# Bounds on the Schmid factor for c-axis prism slip in tin

## Geometry and conventions

Take a single grain of tin-based solder, Sn-0.7Cu with the copper content in mass percent, and model it as one tetragonal crystal. The axes $a_1$ and $a_2$ have equal length and are perpendicular to each other and to $c$. Copper content does not enter the geometry below. Use Cartesian axes $x\parallel a_1$, $y\parallel a_2$, $z\parallel c$.

A uniaxial stress $\sigma$, positive in tension, acts along the unit vector

$$
\boldsymbol\ell=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),
$$

where $\theta$ is the angle to $c$ and $\varphi$ is the azimuth measured from $a_1$. The slip systems considered are $\{100\}[001]$ and $\{110\}[001]$. They share the slip direction $\mathbf s=(0,0,1)$. Their plane normals lie in the basal plane,

$$
\mathbf n_k=(\cos\psi_k,\ \sin\psi_k,\ 0),\qquad \psi_k=\frac{k\pi}{4},\qquad k=0,1,2,3,
$$

for $(100)$, $(110)$, $(010)$ and $(\bar110)$ in that order. Because $a_1$ and $a_2$ are equal and perpendicular, these azimuths are multiples of $\pi/4$.

The stress tensor is $\sigma\,\boldsymbol\ell\otimes\boldsymbol\ell$, so the shear stress resolved on system $k$ is $\tau_k=\sigma m_k$, with the signed Schmid factor

$$
m_k=(\boldsymbol\ell\cdot\mathbf s)(\boldsymbol\ell\cdot\mathbf n_k)
=\cos\theta\sin\theta\cos(\varphi-\psi_k)
=\tfrac12\sin2\theta\,\cos(\varphi-\psi_k).
$$

In tension, the sign of $m_k$ gives the sense of slip. The quantity to be bounded is the largest magnitude,

$$
M(\theta,\varphi)=\max_k |m_k| .
$$

The tilt $\theta$ enters through a common prefactor. The azimuthal problem is therefore to find the largest magnitude among four cosines.

## The two-plane model

The smallest model that contains both bounds has two slip planes, $(100)$ and $(110)$, and a load azimuth in the wedge between their normals, $0\le\varphi\le\pi/4$. Both cosines are non-negative there, and

$$
M_2=\tfrac12|\sin2\theta|\,\max\left[\cos\varphi,\ \cos\left(\varphi-\tfrac{\pi}{4}\right)\right].
$$

Measure the azimuth from the middle of the wedge by setting $\varphi=\pi/8+\delta$, with $|\delta|\le\pi/8$. The two cosines become

$$
\cos\left(\tfrac{\pi}{8}\pm\delta\right)
=\cos\tfrac{\pi}{8}\cos\delta\mp\sin\tfrac{\pi}{8}\sin\delta .
$$

The larger one has the positive second term, so

$$
M_2=\tfrac12|\sin2\theta|\left(\cos\tfrac{\pi}{8}\cos\delta+\sin\tfrac{\pi}{8}|\sin\delta|\right)
=\tfrac12|\sin2\theta|\,\cos\left(\tfrac{\pi}{8}-|\delta|\right).
$$

This is the closed solution. The angle $\pi/8-|\delta|$ is the angular distance from the load azimuth to the nearer normal. It runs from $0$ at the edges of the wedge to $\pi/8$ at its middle. Since the cosine decreases on this interval,

$$
\tfrac12\cos\tfrac{\pi}{8}\,|\sin2\theta|\ \le\ M_2\ \le\ \tfrac12|\sin2\theta| .
$$

Both bounds are attained. The upper one belongs to a load azimuth along a plane normal, the lower one to an azimuth midway between the two normals. By continuity every value between them is attained as well.

One plane does not suffice. With $(100)$ alone, the factor at the far edge of the wedge is $\tfrac12\cos(\pi/4)|\sin2\theta|$, which lies below the lower bound whenever $\sin2\theta\ne0$.

## The grain in numbers

Let the grain be pulled at $\theta=$ 60° to $c$, with its azimuth midway between the normals of $(100)$ and $(110)$, that is at $\varphi=\pi/8$ or 22.5°. Then $|\sin2\theta|=\sqrt3/2$. With $\cos(\pi/8)=\tfrac12\sqrt{2+\sqrt2}$, the largest Schmid factor is

$$
M=\frac{\sqrt3}{4}\cdot\frac{\sqrt{2+\sqrt2}}{2}=\frac{\sqrt{6+3\sqrt2}}{8},
$$

which equals 0.4001. The upper bound at the same tilt is $\sqrt3/4$, or 0.4330. The grain therefore sits on the lower bound, 7.6 percent below the upper one.

Moving the azimuth through the wedge at fixed tilt gives the following values.

| Azimuth $\varphi$ | Factor on $(100)$ | Factor on $(110)$ | Larger factor |
|---|---|---|---|
| $0$ | 0.433 | 0.306 | 0.433 |
| $\pi/16$ | 0.425 | 0.360 | 0.425 |
| $\pi/8$ | 0.400 | 0.400 | 0.400 |
| $3\pi/16$ | 0.360 | 0.425 | 0.425 |
| $\pi/4$ | 0.306 | 0.433 | 0.433 |

The factor on each plane changes monotonically across the wedge. The larger factor falls to the middle and rises again, because the leading plane changes there.

This change of leading plane appears as a crossing when the factors on $(100)$ and $(110)$ are plotted across the wedge at fixed $\theta=$ 60°. The larger of the two factors meets the upper bound at both edges of the wedge and the lower bound at the crossing.

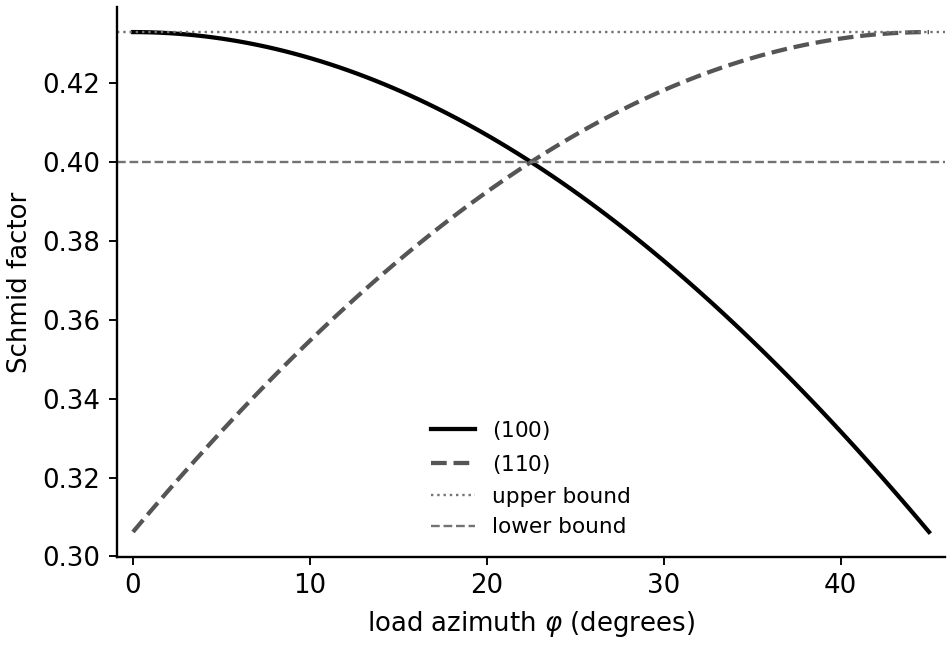

## Comparison with all four planes

Two steps carry the result from the wedge to every azimuth.

**The other two planes do not lead inside the wedge.** For $0\le\varphi\le\pi/4$, the cosine magnitude for $(010)$ is $\sin\varphi\le\cos\varphi$, so $(100)$ is at least as well oriented. For $(\bar110)$ the magnitude is $\cos(\varphi+\pi/4)$, and

$$
\cos\left(\varphi-\tfrac{\pi}{4}\right)-\cos\left(\varphi+\tfrac{\pi}{4}\right)
=2\sin\varphi\sin\tfrac{\pi}{4}\ge0 ,
$$

so $(110)$ is at least as well oriented. Hence $M=M_2$ throughout the wedge.

At the azimuth of the grain the four signed factors are:

| System | $m_k$ |
|---|---|
| $(100)[001]$ | 0.400 |
| $(110)[001]$ | 0.400 |
| $(010)[001]$ | 0.166 |
| $(\bar110)[001]$ | −0.166 |

**Every azimuth is equivalent to one in the wedge.** A rotation by $\pi/4$ about $c$ maps the set of four normals onto itself, up to the sign of a normal, and that sign drops out of $|m_k|$. The rotation exchanges the $\{100\}$ and $\{110\}$ families, so it is a symmetry of $M$ though not of the tetragonal lattice. Thus $M$ has period $\pi/4$ in $\varphi$.

Together these steps give, for every $\theta$ and $\varphi$,

$$
M(\theta,\varphi)=\tfrac12|\sin2\theta|\cos d(\varphi),\qquad
d(\varphi)=\min_{j\in\mathbb Z}\left|\varphi-\frac{j\pi}{4}\right|\le\frac{\pi}{8},
$$

and therefore the general statement

$$
\boxed{\ \tfrac12\cos\tfrac{\pi}{8}\,|\sin2\theta|\ \le\ M(\theta,\varphi)\ \le\ \tfrac12|\sin2\theta|\ }
$$

The two-plane model reproduces both limits and the whole azimuthal profile between them. When $\sin2\theta=0$, with the load along $c$ or in the basal plane, both bounds vanish and none of the four systems carries a resolved shear stress.

The mean over a uniform distribution of azimuths at fixed tilt follows from the same profile:

$$
\langle M\rangle_\varphi
=\tfrac12|\sin2\theta|\,\frac{4}{\pi}\int_{-\pi/8}^{\pi/8}\cos\left(\tfrac{\pi}{8}-|\delta|\right)d\delta
=\tfrac12|\sin2\theta|\,\frac{8}{\pi}\sin\frac{\pi}{8}.
$$

At the tilt of the grain this mean is 0.4220.

## Consequence for the onset of slip

Assume Schmid's law with one critical resolved shear stress $\tau_c$ for all four systems and both senses of slip, and let no other slip system operate. Slip begins at the axial stress magnitude $\sigma_y=\tau_c/M$. For $\sin2\theta\ne0$ the bounds on $M$ become

$$
\frac{2\tau_c}{|\sin2\theta|}\ \le\ \sigma_y\ \le\ \frac{2\tau_c}{\cos(\pi/8)\,|\sin2\theta|}.
$$

With an assumed $\tau_c=$ 10 MPa, the model grain begins to slip at 25.0 MPa. At the same tilt, but with the load azimuth along a plane normal, it begins at 23.1 MPa. The ratio of the two stresses is $1/\cos(\pi/8)$, or 1.082, whatever the values of $\tau_c$ and $\theta$.

At the middle of the wedge $(100)$ and $(110)$ reach $\tau_c$ together. If they shear at equal rates $\dot\gamma$, the plastic velocity gradient is

$$
\dot\gamma\,\mathbf s\otimes(\mathbf n_0+\mathbf n_1)
=2\dot\gamma\cos\tfrac{\pi}{8}\ \mathbf s\otimes\mathbf n_*,\qquad
\mathbf n_*=\left(\cos\tfrac{\pi}{8},\ \sin\tfrac{\pi}{8},\ 0\right).
$$

The pair acts as one simple shear along $c$ whose plane normal lies in the plane of $\boldsymbol\ell$ and $c$. No lattice plane has this normal: the normal of $(hk0)$ has $\tan\psi=k/h$, a rational number or infinite, whereas $\tan(\pi/8)=\sqrt2-1$ is irrational.

## Consequence for power-law creep

The bounds concern the best-oriented system, and a sum over systems can behave differently. Replace the sharp threshold by a power law with the same reference rate $\dot\gamma_0$ and reference stress $\tau_0$ on all four systems,

$$
\dot\gamma_k=\dot\gamma_0\left(\frac{|\tau_k|}{\tau_0}\right)^{n}\operatorname{sgn}\tau_k ,
$$

with an assumed exponent $n=$ 5. In tension the axial strain rate is

$$
\dot\varepsilon=\sum_k m_k\dot\gamma_k
=\dot\gamma_0\left(\frac{\sigma}{\tau_0}\right)^{5}\left(\frac{|\sin2\theta|}{2}\right)^{6}
\sum_{k=0}^{3}\cos^6\left(\varphi-\frac{k\pi}{4}\right).
$$

To evaluate the sum, expand

$$
\cos^6u=\tfrac1{32}\left(10+15\cos2u+6\cos4u+\cos6u\right).
$$

For $j=1,2,3$ the terms $\cos[2j(\varphi-k\pi/4)]$ add to zero over $k$, because the phase factors $e^{-ijk\pi/2}$ form a geometric series with ratio different from 1 and fourth power equal to 1. The constant term remains, and

$$
\sum_{k=0}^{3}\cos^6\left(\varphi-\frac{k\pi}{4}\right)=4\cdot\frac{10}{32}=\frac54 .
$$

In this model the axial creep rate does not depend on azimuth, although $M$ does. What changes is the division of the rate among the systems. With the load azimuth along a normal, the leading system supplies 80 percent of the axial rate. In the grain midway between normals, each of the two leading systems supplies 49.7 percent.